Dear colleague,

A nucleus in an ellipsoidal sample of volume susceptibility $\chi$ has its resonance shifted by $(\tfrac13-N_b)\chi$, where $N_b$ is the demagnetising factor along the field. In a gas whose susceptibility is proportional to its density, this shift enters the slope of your extrapolation to zero density and drops out of the intercept. For a sample whose container produces no field within it, both statements follow from five premises.

## Premises and conventions

1. Units are SI. The applied field $\mathbf B_0=\mu_0H_0\mathbf b$, with $\mathbf b$ a unit vector, is static and uniform, and its sources are unaffected by the sample. No free current flows in the sample or its container, and vacuum surrounds them.
2. Each medium is homogeneous, isotropic and linear, with magnetisation $\mathbf M=\chi\mathbf H$. The dimensionless $\chi$ is negative for a diamagnet and is $4\pi$ times its Gaussian value.
3. Around the observed nucleus I draw a Lorentz sphere, large compared with the range of molecular correlations and lying wholly within the fluid. The matter outside it is treated as a continuum. The field that this matter and the magnet produce at the centre is $\mathbf B_{\rm loc}$.
4. The molecules inside the sphere, including the one that carries the nucleus, are distributed isotropically, and the nucleus sees their average field. Their linear response is then a field $-\sigma\mathbf B_{\rm loc}$ with a scalar shielding $\sigma$, which includes the effect of the neighbours.
5. All susceptibilities and shieldings are small compared with 1, and shifts are kept to first order in them.

A nucleus of gyromagnetic ratio $\gamma$ thus resonates at $\nu=|\gamma|(1-\sigma)B_{\rm loc}/2\pi$. I measure shifts from a fixed frequency $\nu_{\rm ref}=|\gamma|(1-\sigma_{\rm ref})B_0/2\pi$. This relation defines $\sigma_{\rm ref}$, which therefore absorbs any bulk shift of your reference.

The shift $\delta=(\nu-\nu_{\rm ref})/\nu_{\rm ref}$ is positive towards higher frequency. With the bulk shift defined as $\delta_b=B_{\rm loc}/B_0-1$, it becomes, to first order,

$$\delta=\frac{(1-\sigma)(1+\delta_b)}{1-\sigma_{\rm ref}}-1\simeq\sigma_{\rm ref}-\sigma+\delta_b. \tag{1}$$

## The field of a magnetised ellipsoid

Without free currents, the field $\mathbf H_d$ produced by a magnetised body has no curl, so $\mathbf H_d=-\nabla\Phi$. For uniform $\mathbf M$, adding the dipole potentials of the volume elements gives

$$\Phi(\mathbf x)=\frac1{4\pi}\int\frac{\mathbf M\cdot(\mathbf x-\mathbf x')}{|\mathbf x-\mathbf x'|^3}\,d^3x'=-\mathbf M\cdot\nabla\psi,\qquad \psi(\mathbf x)=\frac1{4\pi}\int\frac{d^3x'}{|\mathbf x-\mathbf x'|},$$

where the integrals run over the body. Taking the gradient of $\Phi$ defines the demagnetising tensor $\mathsf N$:

$$\mathbf H_d=-\mathsf N\mathbf M,\qquad N_{ij}=-\partial_i\partial_j\psi. \tag{2}$$

Since $\psi$ is the Coulomb potential of a unit source density filling the body, it obeys Poisson's equation,

$$\nabla^2\psi=-1\ \text{inside},\qquad \nabla^2\psi=0\ \text{outside}. \tag{3}$$

Let the body be the ellipsoid $\mathbf x\cdot\mathsf A\mathbf x\le1$, where $\mathsf A$ is diagonal with entries $1/a_i^2$ and the $a_i$ are the semi-axes. For an interior point $\mathbf x$, write $\mathbf x'=\mathbf x+s\mathbf n$ with $\mathbf n$ a unit vector. The factor $s^2$ in the volume element $s^2\,ds\,d\Omega$ cancels the inverse square in the gradient of $\psi$, leaving

$$\nabla\psi=\frac1{4\pi}\int\frac{\mathbf x'-\mathbf x}{|\mathbf x'-\mathbf x|^3}\,d^3x'=\frac1{4\pi}\int\mathbf n\,s_+(\mathbf n)\,d\Omega. \tag{4}$$

Here $s_+$ is the distance to the surface along $\mathbf n$. It solves

$$(\mathbf n\cdot\mathsf A\mathbf n)\,s^2+2(\mathbf n\cdot\mathsf A\mathbf x)\,s+\mathbf x\cdot\mathsf A\mathbf x-1=0.$$

The constant term is negative, so there is one positive root $s_+$ and one negative root $s_-$. Reversing $\mathbf n$ reverses the signs of the roots, so that $s_+(-\mathbf n)=-s_-(\mathbf n)$. Averaging the integrand of (4) over $\mathbf n$ and $-\mathbf n$ therefore replaces $s_+$ by half the sum of the roots, which you can read from the coefficients:

$$\nabla\psi=-\frac1{4\pi}\int\mathbf n\,\frac{\mathbf n\cdot\mathsf A\mathbf x}{\mathbf n\cdot\mathsf A\mathbf n}\,d\Omega.$$

This is linear in $\mathbf x$, so $\mathsf N$ is the same at every interior point. Its off-diagonal elements vanish because their integrands are odd in one component of $\mathbf n$. The diagonal elements are

$$N_i=\frac1{4\pi}\int\frac{n_i^2/a_i^2}{\sum_k n_k^2/a_k^2}\,d\Omega,\qquad N_1+N_2+N_3=1. \tag{5}$$

They depend on the ratios of the axes and are independent of the size of the body. For a sphere the three are equal, and each is $\tfrac13$.

## The field at the nucleus

Let the sample be an ellipsoid whose container produces no field within it. A uniform magnetisation produces a uniform interior field, which in turn sustains a uniform magnetisation. The magnetostatic problem is therefore solved by $\mathbf H=H_0\mathbf b-\mathsf N\mathbf M$ together with $\mathbf M=\chi\mathbf H$, that is, by

$$\mathbf H=(1+\chi\mathsf N)^{-1}H_0\mathbf b. \tag{6}$$

This macroscopic field includes the contribution of the continuum inside the Lorentz sphere, whose molecules premise 4 already counts in $\sigma$. I subtract that contribution while holding the magnetisation outside the sphere fixed. By (2) and (5) it equals $-\mathbf M/3$, so the field in the emptied sphere is $\mathbf H+\mathbf M/3$. The emptied sphere carries no magnetisation, and multiplication by $\mu_0$ gives

$$\mathbf B_{\rm loc}=\mu_0\left(\mathbf H+\tfrac13\mathbf M\right)=\left(1+\tfrac13\chi\right)(1+\chi\mathsf N)^{-1}\mathbf B_0. \tag{7}$$

The radius of the sphere does not appear. Enlarging it moves a uniformly magnetised shell from the continuum into $\sigma$, and that shell, being the difference of two spheres, produces the field $-\mathbf M/3+\mathbf M/3=0$ at the centre. The division between $\sigma$ and $\delta_b$ is thus independent of the radius chosen.

To first order, (7) reads $\mathbf B_{\rm loc}=\mathbf B_0+\chi(\tfrac13-\mathsf N)\mathbf B_0$. The part of the correction perpendicular to $\mathbf b$ changes the magnitude of the field in second order, so the first-order shift is the projection on $\mathbf b$:

$$\boxed{\delta_b=\left(\tfrac13-N_b\right)\chi},\qquad N_b=\mathbf b\cdot\mathsf N\mathbf b. \tag{8}$$

It has the same value throughout the ellipsoid, so it displaces the line without broadening it. When $\mathbf b$ lies along a principal axis, the unexpanded form (7) gives $\delta_b=(\tfrac13-N_b)\chi/(1+N_b\chi)$. The relative error of (8) is then $N_b\chi$.

## Spheroids and long cylinders

For a prolate spheroid put $a_1=a_2$, $m=a_3/a_1>1$ and $\kappa=\sqrt{m^2-1}$. With $u=n_3$, the azimuthal integral in (5) is immediate, and

$$N_3=\int_0^1\frac{u^2\,du}{m^2-\kappa^2u^2}=\frac1{\kappa^2}\int_0^1\left(\frac{m^2}{m^2-\kappa^2u^2}-1\right)du=\frac1{\kappa^2}\left[\frac m\kappa\ln(m+\kappa)-1\right]. \tag{9}$$

The last step uses $\operatorname{artanh}(\kappa/m)=\ln(m+\kappa)$, which follows from $(m+\kappa)(m-\kappa)=1$.

By a long cylinder I mean the limit $m\to\infty$. There (9) gives $N_3=0$, and the sum rule in (5) gives $N_1=N_2=\tfrac12$. If the axis makes an angle $\theta$ with the field, then $N_b=\tfrac12\sin^2\theta$, and (8) becomes

$$\delta_b=\chi\left(\tfrac13-\tfrac12\sin^2\theta\right)=\frac\chi6\left(3\cos^2\theta-1\right). \tag{10}$$

This vanishes at the magic angle, $\cos^2\theta=\tfrac13$, which is 54.74°. The special cases are:

| Sample | $N_b$ | $\delta_b$ |
|---|---|---|
| Sphere | $1/3$ | $0$ |
| Long cylinder along the field | $0$ | $+\chi/3$ |
| Long cylinder across the field | $1/2$ | $-\chi/6$ |
| Long cylinder at the magic angle | $1/3$ | $0$ |

## Tube walls and the Evans method

Now take two long coaxial tubes, with $r$ the distance from their axis. An inner fluid of susceptibility $\chi_i$ fills $r<R_1$, and an outer fluid of susceptibility $\chi_o$ fills $R_2<r<R_3$. Walls of susceptibility $\chi_w$ occupy $R_1<r<R_2$ and $R_3<r<R_4$.

To first order each medium has the magnetisation $\chi H_0\mathbf b$, because the field of the other media changes it in second order. The fields of the parts therefore add. The assembly is equivalent to four superposed solid cylinders of radii $R_1,R_2,R_3,R_4$ and susceptibilities $\chi_i-\chi_w$, $\chi_w-\chi_o$, $\chi_o-\chi_w$ and $\chi_w$. By (2), each adds its susceptibility times $-N_b$ to the bulk shift, with $N_b$ evaluated at the nucleus. The Lorentz sphere adds one third of the local susceptibility.

A nucleus in the outer fluid lies outside two of these cylinders, so I need $N_b$ outside a cylinder of radius $R$. Gauss's theorem applied to (3) gives $2\pi r\,\partial\psi/\partial r=-\pi R^2$. Choose $\mathbf b=(\sin\theta,0,\cos\theta)$, with $x_1=r\cos\varphi$ and $x_2=r\sin\varphi$. Since $\nabla\psi$ has no axial component and does not vary along the axis,

$$N_b=\sin^2\theta\,\frac{\partial}{\partial x_1}\frac{R^2x_1}{2r^2}=-\frac{R^2}{2r^2}\sin^2\theta\cos2\varphi\qquad(r>R). \tag{11}$$

A nucleus in the inner fluid lies inside all four cylinders. Each has $N_b=\tfrac12\sin^2\theta$ there, and their susceptibilities add up to $\chi_i$, so

$$\delta_{b,i}=\frac{\chi_i}6\left(3\cos^2\theta-1\right). \tag{12}$$

The walls and the outer fluid have cancelled, which shows that (10) also holds for a fluid in a single tube with a wall.

A nucleus in the outer fluid lies inside the two larger cylinders, whose susceptibilities add up to $\chi_o$. Using (11) for the two smaller ones gives

$$\delta_{b,o}=\frac{\chi_o}6\left(3\cos^2\theta-1\right)+\frac{(\chi_i-\chi_w)R_1^2+(\chi_w-\chi_o)R_2^2}{2r^2}\,\sin^2\theta\cos2\varphi. \tag{13}$$

With the tubes along the field the second term vanishes, and each fluid gives an unbroadened line. Let $\Delta$ denote the outer value minus the inner one. Equations (1), (12) and (13) then give

$$\Delta\delta=\tfrac13\Delta\chi-\Delta\sigma. \tag{14}$$

The Evans method adds one premise: the same probe molecule is observed in both fluids and has the same shielding in both. With $\Delta\sigma=0$,

$$\boxed{\Delta\chi=3\,\Delta\delta}\qquad\text{(tubes along the field)}. \tag{15}$$

If the shieldings differ, (14) shows that $3\Delta\delta$ equals $\Delta\chi-3\Delta\sigma$. With the tubes across the field, the second term of (13) spreads the outer line but averages to zero around the annulus. The mean shifts then obey $\Delta\chi=-6\Delta\delta$, again for $\Delta\sigma=0$.

To obtain a magnetic moment, let the outer fluid alone contain a paramagnetic solute at molar concentration $c$. Assume independent moments that obey Curie's law at temperature $T$, with Zeeman energies small compared with $k_BT$. Then $\Delta\chi=c\mu_0N_{\rm A}\mu_{\rm eff}^2/3k_BT+\Delta\chi_{\rm dia}$, where $N_{\rm A}$ is Avogadro's constant and $\Delta\chi_{\rm dia}$ is the difference between the diamagnetic susceptibilities of the two fluids. Inserting (15) gives the effective moment:

$$\mu_{\rm eff}^2=\frac{3k_BT}{\mu_0N_{\rm A}c}\left(3\Delta\delta-\Delta\chi_{\rm dia}\right). \tag{16}$$

## Extrapolation to zero density

For your gas I assume a fixed temperature and a range of molar density $\rho$ in which

$$\chi=\chi_m\rho,\qquad\sigma=\sigma_0+\sigma_1\rho.$$

Here $\chi_m$ is the molar susceptibility, $\sigma_0$ is the shielding of the isolated molecule at that temperature, and $\sigma_1$ describes the effect of its neighbours. I also assume that the container produces no field in the sample, as (12) shows to first order for a long tube. Equations (1) and (8) then give a straight line,

$$\delta=\delta_0+S\rho,\qquad\delta_0=\sigma_{\rm ref}-\sigma_0,\qquad S=\left(\tfrac13-N_b\right)\chi_m-\sigma_1. \tag{17}$$

With no field from the container, the intercept contains neither $N_b$ nor $\chi_m$, so you can find $\sigma_0$ relative to your reference without knowing either. The slope contains the bulk term and $\sigma_1$ together, and no choice of densities in a single geometry separates them. If $\chi_m$ is known, the slope $S_\parallel$ in a tube along the field gives

$$\sigma_1=\tfrac13\chi_m-S_\parallel. \tag{18}$$

If it is unknown, measure also the slope across the field, $S_\perp=-\tfrac16\chi_m-\sigma_1$. Solving the two linear equations gives

$$\chi_m=2\left(S_\parallel-S_\perp\right),\qquad\sigma_1=-\tfrac13\left(S_\parallel+2S_\perp\right). \tag{19}$$

In a sphere, or in a long tube at the magic angle, the slope is $-\sigma_1$ itself.

## A numerical illustration for CH₄

Represent CH₄ by a model gas that obeys (17), with an assumed molar susceptibility of −2.0 × 10⁻¹⁰ m³/mol, in a long tube along the field. The proton shifts in the second column below are made-up readings, so the results belong to the model and are not measured properties of methane. Shifts are in ppm, that is, in units of $10^{-6}$.

| $\rho$ (mol/m³) | Reading $\delta$ (ppm) | $\delta_b=\chi_m\rho/3$ (ppm) | $\delta-\delta_b$ (ppm) |
|---|---|---|---|
| 500 | 0.1719 | -0.0333 | 0.2052 |
| 1000 | 0.1432 | -0.0667 | 0.2099 |
| 1500 | 0.1148 | -0.1000 | 0.2148 |
| 2000 | 0.0868 | -0.1333 | 0.2201 |

With bars denoting means over the four readings, the least-squares line with equal weights has

$$S_\parallel=\frac{\sum_k(\rho_k-\bar\rho)(\delta_k-\bar\delta)}{\sum_k(\rho_k-\bar\rho)^2},\qquad\delta_0=\bar\delta-S_\parallel\bar\rho.$$

The intercept is 0.2001 ppm and the slope is -56.7 ppm cm³/mol. The bulk term $\chi_m/3$ contributes -66.7 ppm cm³/mol to this slope, so (18) gives a coefficient $\sigma_1$ of -9.9 ppm cm³/mol. A fit to the corrected shifts in the last column has the same intercept and the slope $-\sigma_1$.

In this model the neighbours deshield the proton, although the observed line moves to lower frequency as the density rises. Reading the uncorrected slope as $-\sigma_1$ would give you the wrong sign. Applying (15) to two densities of this gas, with the gas as its own probe, would give an apparent molar susceptibility $3S_\parallel=\chi_m-3\sigma_1$ of −1.70 × 10⁻¹⁰ m³/mol, too small in magnitude by 15 percent.

The value of $\sigma_1$ also depends on the shape ascribed to the sample. Had the same readings come from a spheroid along the field, with no field from its container and an assumed axial ratio of 20, (9) would give a demagnetising factor of 0.00675. Equation (17) would then put $\sigma_1$ at -8.6 ppm cm³/mol, with the intercept unchanged.

For the long tube, turning the axis across the field reverses the sign of the slope, to 43.3 ppm cm³/mol, and setting it at the magic angle gives 9.9 ppm cm³/mol. The lines for all three orientations meet at zero density, at the isolated-molecule shift of 0.2001 ppm.

The shift $\delta$ from (17) is plotted against density for the three orientations, together with the four made-up readings, for $\chi_m$ fixed at −2.0 × 10⁻¹⁰ m³/mol and $\sigma_1$ at -9.9 ppm cm³/mol. The line at the magic angle rises through the effect of the neighbours alone. The bulk shift puts the line for a tube along the field below it, and the line for a tube across the field above it by half as much.

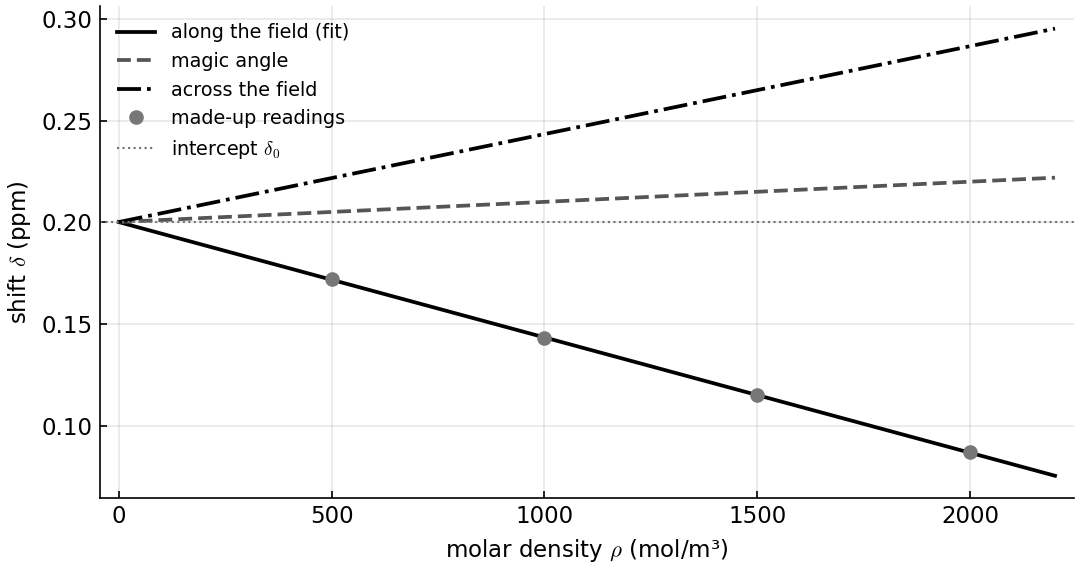

With best wishes